# Can two radial moments fix both exponents of a split-shell 1s1s′ function for Be²⁺?

I have two moments for the ground state of Be²⁺, made for an exercise and rounded like data. They are per electron, in atomic units, with independent standard errors:

- $x=\langle 1/r\rangle$ = 3.69 ± 0.01
- $y=\langle r^2\rangle$ = 0.234 ± 0.001

For a doubly occupied orbital $e^{-\zeta r}$, the first gives $\zeta=x$ = 3.69, but the second gives $\zeta=\sqrt{3/y}$ = 3.58. Can I instead infer the two exponents of the split-shell (extended Hartree–Fock) function? How do the errors carry into the exponents and the energy?

## Answer

Yes: $x$ fixes the mean of the exponents, and the mismatch you found fixes their splitting.

### The model

Use atomic units and the nonrelativistic Hamiltonian with a fixed point nucleus, $Z=4$:

$$H=h(1)+h(2)+\frac1{r_{12}},\qquad h=-\tfrac12\nabla^2-\frac Zr .$$

Take normalized orbitals $\phi_\zeta=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$ with exponents $a\ge b>0$. For $a\ne b$, the determinant with spin up in $\phi_a$ and spin down in $\phi_b$ mixes singlet and triplet. Projecting onto the singlet gives the spatial function

$$\Psi=\frac{\phi_a(1)\phi_b(2)+\phi_b(1)\phi_a(2)}{\sqrt{2(1+S^2)}},\qquad S=\langle\phi_a|\phi_b\rangle=\frac{8(ab)^{3/2}}{(a+b)^3}.$$

The inference assumes that this $\Psi$ describes the data. Write

$$a=m(1+\delta),\qquad b=m(1-\delta),\qquad t=\delta^2,\qquad u=1-t .$$

Then $S^2=u^3$ and $\phi_a\phi_b=S\phi_m^2$. Integrating $\Psi^2$ over one electron gives the density, normalized to one:

$$n=\frac{\phi_a^2+\phi_b^2+2u^3\phi_m^2}{2(1+u^3)} .$$

### Inverting the moments

Each cloud $\phi_\zeta^2$ has $\langle1/r\rangle=\zeta$ and $\langle r^2\rangle=3/\zeta^2$. Averaging over $n$ gives

$$x=m,\qquad y=\frac{3}{m^2}\,\frac{(1+t)/u^2+u^3}{1+u^3}.$$

The scale $m$ drops out of the combination

$$Q\equiv\frac{x^2y}{3}-1=G(t),\qquad G(t)=\frac{t(3-t)}{u^2(1+u^3)} .$$

The function $G$ starts at $G(0)=0$ and diverges as $t\to1$. In between,

$$\frac{G'}{G}=\frac1t-\frac1{3-t}+\frac2u+\frac{3u^2}{1+u^3}>0 .$$

Hence each $Q\ge0$ determines one pair of exponents, $Q=0$ is the closed shell, and no pair fits $Q<0$.

Your data give $Q$ = 0.0621. Solving $G(t)=Q$ numerically yields $t$ = 0.0368 and $\delta$ = 0.192, so that $a$ = 4.40 and $b$ = 2.98.

### How the errors carry through

Work to first order in the data errors. Differentiating the definition of $Q$ gives $dQ=(1+Q)(2\,dx/x+dy/y)$, while the model gives $dQ=2\delta\,G'\,d\delta$. Therefore

$$d\delta=\kappa\left(2\frac{dx}{x}+\frac{dy}{y}\right),\qquad \kappa=\frac{1+Q}{2\delta\,G'(t)} .$$

For small splitting $G\approx3t/2$, so $\kappa\approx1/(3\delta)$. The amplification diverges at the closed shell, because the moments are even in $\delta$. Here $\kappa$ = 1.47.

Inserting $dm=dx$ into $a=m(1+\delta)$ and $b=m(1-\delta)$ gives

$$da=A\,dx+D\,dy,\qquad db=B\,dx-D\,dy,$$

$$A=1+\delta+2\kappa,\qquad B=1-\delta-2\kappa,\qquad D=\kappa x/y .$$

For independent errors $\sigma_x$ and $\sigma_y$, the variances and the covariance $C$ are

$$\sigma_a^2=A^2\sigma_x^2+D^2\sigma_y^2,\qquad \sigma_b^2=B^2\sigma_x^2+D^2\sigma_y^2,\qquad C=AB\,\sigma_x^2-D^2\sigma_y^2 .$$

| Quantity | Value | Standard error |
|---|---|---|
| $Q$ | 0.062 | 0.007 |
| $\delta$ | 0.192 | 0.010 |
| $a$ | 4.40 | 0.05 |
| $b$ | 2.98 | 0.03 |

The data lie 8.5 standard errors from the closed-shell value $Q=0$. Relative errors of 0.27% in $x$ and 0.43% in $y$ become 5.3% in $\delta$. The correlation coefficient $C/(\sigma_a\sigma_b)$ is -0.95, so the sum of the exponents is better determined than their difference.

The moment combination $Q=G(\delta^2)$, which does not depend on $m$, is plotted against $\delta$ together with its small-splitting form $3\delta^2/2$. The horizontal lines lie one standard error $\sigma_Q$ above and below your value, and the full curve crosses them at about $\delta$ = 0.192 ± 0.010. The curve flattens toward the closed shell, where the same error in $Q$ would leave a much wider range of $\delta$.

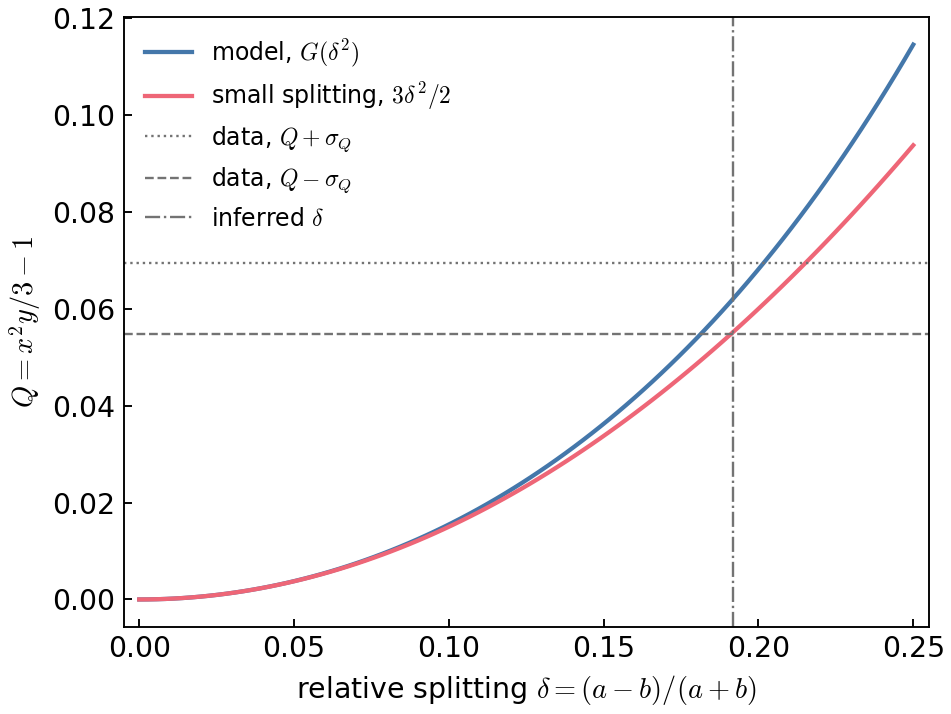

### The energy

Expanding $\langle\Psi|H|\Psi\rangle$ gives

$$E=\frac{h_{aa}+h_{bb}+2Sh_{ab}+J+K}{1+S^2},$$

where $h_{ab}=\langle\phi_a|h|\phi_b\rangle$, $J$ is the repulsion between $\phi_a^2$ and $\phi_b^2$, and $K$ is the repulsion of $\phi_a\phi_b$ with itself. Since $\nabla\phi_a\cdot\nabla\phi_b=ab\,\phi_a\phi_b$ and $\langle\phi_a|1/r|\phi_b\rangle=Sm$,

$$h_{ab}=\tfrac12S\,[ab-Z(a+b)],\qquad h_{aa}=\tfrac12a^2-Za,$$

and likewise for $h_{bb}$. The cloud $\phi_a^2$ creates the potential $1/r-(a+1/r)e^{-2ar}$. Averaging this over $\phi_b^2$ gives $J$, which equals $5m/8$ when both exponents are $m$. With $\phi_a\phi_b=S\phi_m^2$, this also gives $K$:

$$J=\frac{ab(a^2+3ab+b^2)}{(a+b)^3},\qquad K=\frac58S^2m=\frac{20a^3b^3}{(a+b)^5}.$$

The inferred exponents yield $E$ = -13.6230 hartree.

To compare with the variational optimum, rewrite the energy as

$$E=m^2\tau-m(2Z-w),\qquad \tau=1+t\,\frac{1-u^3}{1+u^3},\qquad w=\frac{u(4+u+5u^2)}{8(1+u^3)} .$$

At fixed $t$ the minimum lies at $m=(2Z-w)/(2\tau)$, where $E=-(2Z-w)^2/(4\tau)$. For $t=0$ this is $-(Z-5/16)^2$ = -13.5977 hartree. Numerical minimization over $t$ gives $a$ = 4.390, $b$ = 2.985 and $E_{\min}$ = -13.6230 hartree, a gain of 25.3 millihartree from splitting the shell. Both inferred exponents lie within one standard error of these values.

The gradient of $E$ vanishes at the minimum, so errors in the exponents enter there at second order. Suppose the true exponents are the optimal ones and their errors have zero mean and the covariance found above. Averaging the quadratic Taylor term gives

$$\overline{E-E_{\min}}=\tfrac12\left(\sigma_a^2\,\partial_a^2E+2C\,\partial_a\partial_bE+\sigma_b^2\,\partial_b^2E\right),$$

with the derivatives taken at the minimum. Data of your precision thus raise the inferred model energy by 0.40 millihartree on average, which is 1.6% of the gain from splitting.